## Problem 1. The time-reversal-odd generators

**Lecturer:** Take a half-integer spin $s$ with $N=2s+1$ states labelled $\alpha=-s,\dots,s$. Time reversal is complex conjugation followed by the real matrix

$$\epsilon_{\alpha\beta}=(-1)^{s-\alpha}\delta_{\alpha,-\beta},\qquad \epsilon^T=-\epsilon=\epsilon^{-1}.$$

From here on, repeated Greek indices are summed. Count the independent Hermitian matrices that change sign under time reversal, and identify the group they generate.

**Student:** A spin has three components. Why should I find more than three?

### Solution

**Lecturer:** For $s=1/2$ there are just three, but for $s\ge3/2$ the count gives more. On a Hermitian matrix, time reversal acts as the linear map

$$\theta(M)=\epsilon M^T\epsilon^{-1}.$$

This map preserves the trace, squares to the identity and reverses products: $\theta(MM')=\theta(M')\theta(M)$. The condition $\theta(T)=-T$ reads

$$T\epsilon+\epsilon T^T=0. \tag{1}$$

It says that $T\epsilon$ is symmetric, so its solutions form a complex space of dimension $N(N+1)/2$. Since $\theta$ commutes with Hermitian conjugation, that space has a Hermitian basis $T^a$, which we normalise by $\operatorname{tr}(T^aT^b)=\delta_{ab}$.

Equation (1) is the infinitesimal form of $U\epsilon U^T=\epsilon$ for $U=e^{i\phi T}$ with real $\phi$. These unitary matrices form the symplectic group, written Sp($N$) with $N$ the matrix size. Its $N(N+1)/2$ generators are the time-reversal-odd operators.

## Problem 2. The completeness relation

**Lecturer:** Evaluate $\sum_a T^a_{\alpha\beta}T^a_{\gamma\delta}$.

**Student:** Without an explicit basis? You haven't told me what the $T^a$ are.

### Solution

**Lecturer:** The sum is a projector, so it is independent of the orthonormal basis. The map $\theta$ preserves $\operatorname{tr}(MM')$, which makes odd and even matrices orthogonal. Projecting any $M$ on the odd ones gives

$$\sum_a T^a\operatorname{tr}(T^aM)=\tfrac12\left[M-\theta(M)\right].$$

Choose $M$ with a single unit entry, in row $\delta$ and column $\gamma$, and read off the $\alpha\beta$ element:

$$\boxed{\sum_a T^a_{\alpha\beta}T^a_{\gamma\delta}=\tfrac12\left(\delta_{\alpha\delta}\delta_{\beta\gamma}-\epsilon_{\alpha\gamma}\epsilon_{\beta\delta}\right)} \tag{2}$$

**Student:** The generators are traceless. Where is the $1/N$ term that removes the trace?

**Lecturer:** The identity is even, so the projector has already removed it. To see the missing term, define two operators on the product of two $N$-dimensional spaces:

$$P_{\alpha\gamma,\beta\delta}=\delta_{\alpha\delta}\delta_{\beta\gamma},\qquad Q_{\alpha\gamma,\beta\delta}=\epsilon_{\alpha\gamma}\epsilon_{\beta\delta}.$$

Here $P$ swaps the factors, and $Q$ is $N$ times the projector on the antisymmetric state with amplitudes $\epsilon_{\alpha\gamma}/\sqrt N$. Hence

$$P^2=1,\qquad Q^2=NQ,\qquad PQ=QP=-Q. \tag{3}$$

Let $G^b$ be an orthonormal Hermitian basis of the traceless even matrices. The even projector $[M+\theta(M)]/2$, with the identity component subtracted, gives the partner of (2):

$$X\equiv\sum_aT^a\otimes T^a=\frac{P-Q}{2},\qquad Y\equiv\sum_bG^b\otimes G^b=\frac{P+Q}{2}-\frac1N. \tag{4}$$

Your $1/N$ sits in $Y$, and $X+Y=P-1/N$ is the completeness relation of SU($N$).

## Problem 3. Splitting the exchange

**Lecturer:** Represent the impurity spin by fermions, $S^a=f^\dagger_\alpha T^a_{\alpha\beta}f_\beta$. Let $c_\alpha$ annihilate a conduction electron in a normalised orbital at the impurity, and call the two particle numbers $n_f$ and $n_c$. Decouple

$$H_K=J\sum_aS^a\,c^\dagger_\gamma T^a_{\gamma\delta}c_\delta,\qquad J>0.$$

**Student:** This conserves $n_f$ and $n_c$ separately. I don't see how pairing can come out of it.

### Solution

**Lecturer:** A pair is destroyed and created again within one term. Define the hybridisation and pair operators

$$B=c^\dagger_\alpha f_\alpha,\qquad A=\epsilon_{\alpha\beta}c_\alpha f_\beta.$$

Inserting (2) produces two terms, which anticommutation turns into

$$f^\dagger_\alpha f_\beta c^\dagger_\beta c_\alpha=n_f-B^\dagger B,\qquad \epsilon_{\alpha\gamma}\epsilon_{\beta\delta}f^\dagger_\alpha f_\beta c^\dagger_\gamma c_\delta=A^\dagger A.$$

Therefore

$$H_K=-\frac J2\left(B^\dagger B+A^\dagger A-n_f\right).$$

The commutators $[B^\dagger,B]=n_f-n_c$ and $[A,A^\dagger]=N-n_f-n_c$ bring this to the symmetric form

$$\boxed{H_K=-\frac J4\left(\{B^\dagger,B\}+\{A^\dagger,A\}\right)+\frac{NJ}{4}} \tag{5}$$

**Student:** Couldn't I give the two channels different weights?

**Lecturer:** For $N>2$ that would change the Hamiltonian. By (4), unequal weights of $P$ and $-Q$ add multiples of $Y$ and of the identity, so they bring in the $N(N-1)/2-1$ traceless even generators.

Now apply the Hubbard–Stratonovich transformation on an imaginary-time slice $\delta t$, measured in inverse energy. A complex field $V$ with Gaussian weight $\exp(-2\,\delta t\,|V|^2/J)$ has $\langle|V|^2\rangle=J/(2\,\delta t)$, so

$$\left\langle e^{-\delta t\,(V^*B+VB^\dagger)}\right\rangle=1+\delta t\,\frac J4\{B^\dagger,B\}+O(\delta t^2).$$

A second field $\Delta$ does the same for $A$. Apart from the constant $NJ/4$, the exchange becomes

$$H_{\rm dec}=V^*B+VB^\dagger+\Delta^*A+\Delta A^\dagger+\frac{2}{J}\left(|V|^2+|\Delta|^2\right), \tag{6}$$

with both fields integrated over on every slice.

## Problem 4. The local SU(2) symmetry

**Lecturer:** Find transformations that mix $f$ with $f^\dagger$ and leave every $S^a$ unchanged. Then determine how they act on (6).

**Student:** Mixing particles with holes changes $n_f$. How can the spin survive that?

### Solution

**Lecturer:** It survives because the added pairs carry no spin. Define

$$\tau_+=\tfrac12\epsilon_{\alpha\beta}f^\dagger_\alpha f^\dagger_\beta,\qquad \tau_-=\tau_+^\dagger,\qquad \tau_3=\tfrac12\left(n_f-\tfrac N2\right).$$

They obey $[\tau_+,\tau_-]=2\tau_3$ and $[\tau_3,\tau_\pm]=\pm\tau_\pm$, the SU(2) algebra of an isospin. Equation (1) gives

$$[S^a,\tau_+]=\tfrac12\left(T^a\epsilon+\epsilon T^{aT}\right)_{\alpha\beta}f^\dagger_\alpha f^\dagger_\beta=0.$$

Being Hermitian and conserving $n_f$, $S^a$ commutes with $\tau_-$ and $\tau_3$ as well. Since $[f_\alpha,\tau_+]=\epsilon_{\alpha\beta}f^\dagger_\beta$, the finite rotations are

$$f_\alpha\to uf_\alpha+v\,\epsilon_{\alpha\beta}f^\dagger_\beta,\qquad |u|^2+|v|^2=1.$$

Substitution shows that $B$ and $A^\dagger$ form a doublet:

$$\begin{pmatrix}B\\A^\dagger\end{pmatrix}\to\begin{pmatrix}u&-v\\v^*&u^*\end{pmatrix}\begin{pmatrix}B\\A^\dagger\end{pmatrix}.$$

Equation (5) contains the symmetrised norm of this doublet, so its equal weights make it invariant. Equation (6) is invariant when $(V,\Delta^*)$ is rotated by the same matrix.

**Student:** Why call that a local gauge symmetry?

**Lecturer:** It changes no spin operator, and each impurity has its own isospin, which can be rotated independently. On the subspace of isospin $\tau=0$, where $n_f=N/2$, the rotation acts as the identity. There it can also be chosen independently on every time slice.

**Student:** Still, a nonzero $\Delta$ looks like superconductivity to me.

**Lecturer:** Take static fields with $W=\sqrt{|V|^2+|\Delta|^2}>0$, and define

$$f'_\alpha=\frac{V^*f_\alpha-\Delta\,\epsilon_{\alpha\beta}f^\dagger_\beta}{W}.$$

This is one of our rotations. The fermion terms of (6) become $W(c^\dagger_\alpha f'_\alpha+f'^\dagger_\alpha c_\alpha)$, a pure hybridisation. For our single conduction channel $W$ is gauge invariant, whereas $\Delta$ can be rotated to zero and so is no order parameter.

**Student:** And if I want one fermion on the impurity instead of $N/2$?

**Lecturer:** Those states are annihilated by $\tau_-$ and have $\tau_3=-(N-2)/4$, so they are the lowest members of multiplets with $\tau=(N-2)/4$. The Hamiltonian keeps its full SU(2). For $N>2$, the constraint $n_f=1$ selects one member and preserves the U(1) subgroup generated by $\tau_3$.

## Problem 5. The one-loop coefficient

**Lecturer:** Set $n_f=1$. Take a flat, half-filled band between $-D_0$ and $D_0$, with local density of states $\rho$ per component. Allow a coupling $J'$ for the even generators, so that the vertex acting on impurity and electron is

$$K=JX+J'Y.$$

Then $J'=0$ is the Sp($N$) model and $J'=J$ is the SU($N$) model. Find the flow of $g=\rho J$ and $g'=\rho J'$ to second order as the cutoff $D$ is lowered. Assume $|g|,|g'|\ll1$ and external energies small compared with $D$.

**Student:** Two channels, each with half the coupling: I expect the halves to add up to the SU($N$) answer.

### Solution

**Lecturer:** Let us test that. Write $K=\sum_iJ_i\,\Lambda^i\otimes\Lambda^i$, where $\Lambda^i$ runs over all $T^a$ and $G^b$ and $J_i$ is $J$ or $J'$ accordingly. Remove a shell of width $\delta D$ at each band edge.

A virtual electron in the upper shell costs energy $D$ and contributes $-(\rho\,\delta D/D)K^2$. A virtual hole in the lower shell costs the same energy, but the conduction matrices act in the opposite order, and reordering the fermions reverses the sign. Thus

$$\delta K=\frac{\rho\,\delta D}{D}\left(C-K^2\right),\qquad C=\sum_{i,k}J_iJ_k\,\Lambda^i\Lambda^k\otimes\Lambda^k\Lambda^i.$$

Let $\theta_2$ denote $\theta$ acting on the second factor. Because it reverses products, $C=\theta_2[(\theta_2K)^2]$. It also reverses $X$ and preserves $Y$, so by (4) it interchanges $P$ and $Q$.

A constant in $K$ cancels from $C-K^2$. We may therefore use $K=pP+qQ$, with $p=(J+J')/2$ and $q=(J'-J)/2$. The algebra (3) gives

$$K^2=p^2+(Nq^2-2pq)\,Q,\qquad C=q^2+(Np^2-2pq)\,P.$$

Express the difference through $X$ and $Y$, and put $\ell=\ln(D_0/D)$:

$$\frac{dg}{d\ell}=\left(\frac N2+1\right)g^2+\left(\frac N2-1\right)g'^2,\qquad \frac{dg'}{d\ell}=Ngg'. \tag{7}$$

Both $g'=0$ and $g'=g$ are preserved by this flow, and on those lines

$$\boxed{\frac{dg}{d\ell}=b\,g^2,\qquad b_{\mathrm{Sp}(N)}=\frac N2+1,\qquad b_{\mathrm{SU}(N)}=N} \tag{8}$$

**Student:** So where did my argument go wrong?

**Lecturer:** The term $Np^2$ renormalises the hybridisation channel $P$, and $Nq^2$ renormalises the pairing channel $Q$. Each supplies $N/2$ to its own channel, so they do not add. The cross term $-2pq$ supplies the extra 1. At $N=2$ there are no traceless even matrices, and both coefficients equal 2.

With $g_0$ the coupling at $D_0$, equation (8) integrates to $1/g=1/g_0-b\ell$. We define the one-loop Kondo temperature by the cutoff at which this solution diverges:

$$k_BT_K=D_0\exp\left(-\frac{1}{b\,g_0}\right). \tag{9}$$

## Problem 6. A quartet model for Ce in LaB₆

**Lecturer:** Model the Ce impurity as one $f$ electron in a spin-3/2 quartet, with Sp(4) exchange and an assumed $J$ of 0.15 eV. Assume a flat four-component band with $\rho=1/(2D_0)$. For $D_0$ take the Fermi energy of a spin-1/2 gas with the free electron mass and an assumed count of $z$ = 1 electron per cubic cell. The lattice constant $a$ of LaB₆ is 4.15692 Å (compiled value, Tsubota 2017). Identify the generators and the isospin, and compare $T_K$ with that of the SU(4) model.

### Solution

**Lecturer:** A multipole of rank $k$ is built from symmetrised products of $k$ spin components and has time-reversal parity $(-1)^k$. The 10 generators of Sp(4) are therefore the 3 dipoles and 7 octupoles. The 5 quadrupoles complete the 15 generators of SU(4).

Equation (5) splits the exchange into equal hybridisation and pairing terms. The quartet has $\tau=1/2$, and its isospin partner is an identical quartet at $n_f=3$, which the constraint $n_f=1$ excludes.

The cutoff is

$$D_0=\frac{\hbar^2(3\pi^2z)^{2/3}}{2m_ea^2},$$

which equals 2.11 eV. This gives $\rho$ = 0.237 eV⁻¹ and $g_0$ = 0.0355, within the weak-coupling premise. Equation (9) yields 2.07 K for Sp(4), where $b=3$, and 21.6 K for SU(4), where $b=4$.

**Student:** But a product of two quadrupoles is even under time reversal. Nothing you have said forbids $J'$.

**Lecturer:** Correct: $J'=0$ is a premise of the Sp(4) model. For $N=4$, equation (7) gives the ratio $r=g'/g$ the flow

$$\frac{dr}{d\ell}=g\,r\,(1-r^2).$$

A ratio that starts at zero stays there, while one between 0 and 1 grows towards the SU(4) value. To find its effect on $T_K$, take $g>0$ and $g'\ge0$ and define

$$L=\frac{g+2g'}{3(g+g')^2}.$$

Differentiating with (7) gives $dL/d\ell=-1$. Since $L$ lies between $1/[3(g+g')]$ and $2/[3(g+g')]$, it reaches zero where the couplings diverge. Hence $k_BT_K=D_0e^{-L_0}$, with $L_0$ the initial value. At fixed $J$, and with an assumed intermediate ratio in the middle row, the results are:

| Initial $J'/J$ | $L_0$ | $T_K$ (K) |
|---|---|---|
| 0, Sp(4) | 9.38 | 2.07 |
| 0.5 | 8.34 | 5.87 |
| 1, SU(4) | 7.03 | 21.6 |

**Student:** Then these are not predictions for the real solid.

**Lecturer:** They belong to the model, because they rest on the assumed exchange and band. Within it, both limits have the same coupling on the ten odd generators. Removing the five quadrupoles lowers the one-loop coefficient from 4 to 3, and so divides $T_K$ by $e^{1/(12g_0)}$, a factor of 10.4.

The result $k_BT_K=D_0e^{-L_0}$ connects these two limits, and the plot follows it as the initial ratio $J'/J$ varies at fixed $J$ = 0.15 eV and $D_0$ = 2.11 eV. The curve leaves the Sp(4) value of 2.07 K with zero slope, because $g'$ enters the flow of $g$ in (7) only quadratically. A weak quadrupolar coupling therefore changes $T_K$ little, and most of the rise to the SU(4) value of 21.6 K comes in the upper half of the range.

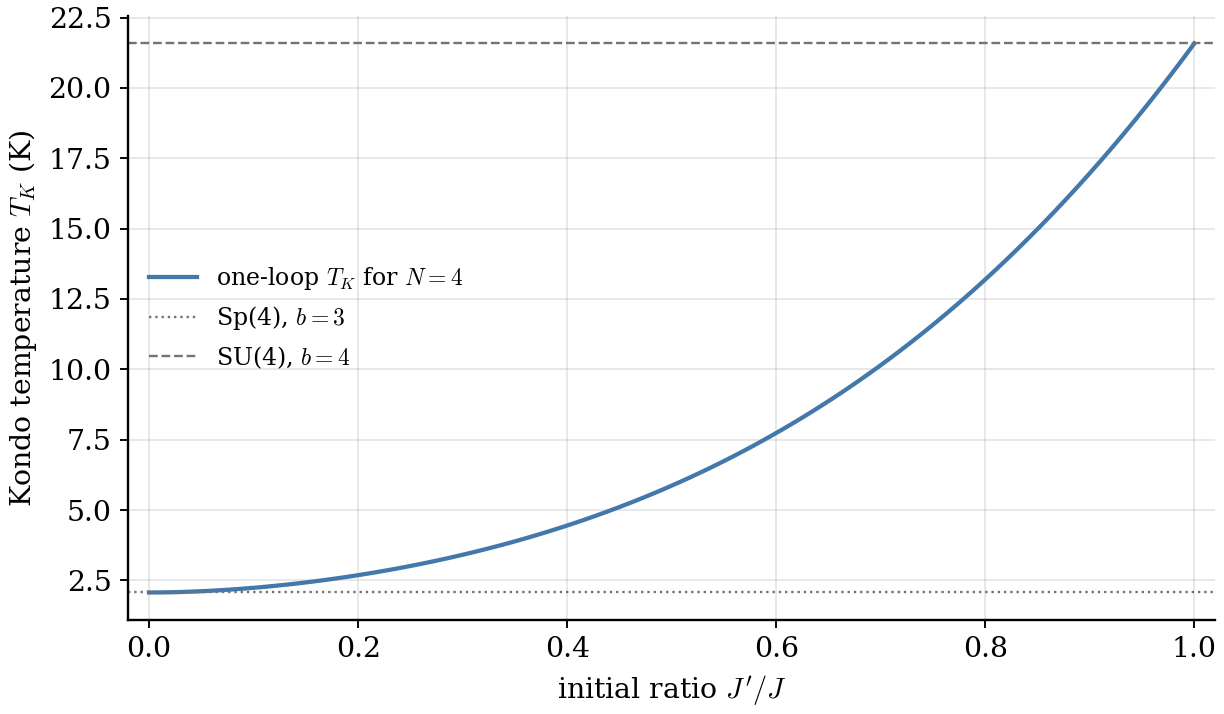

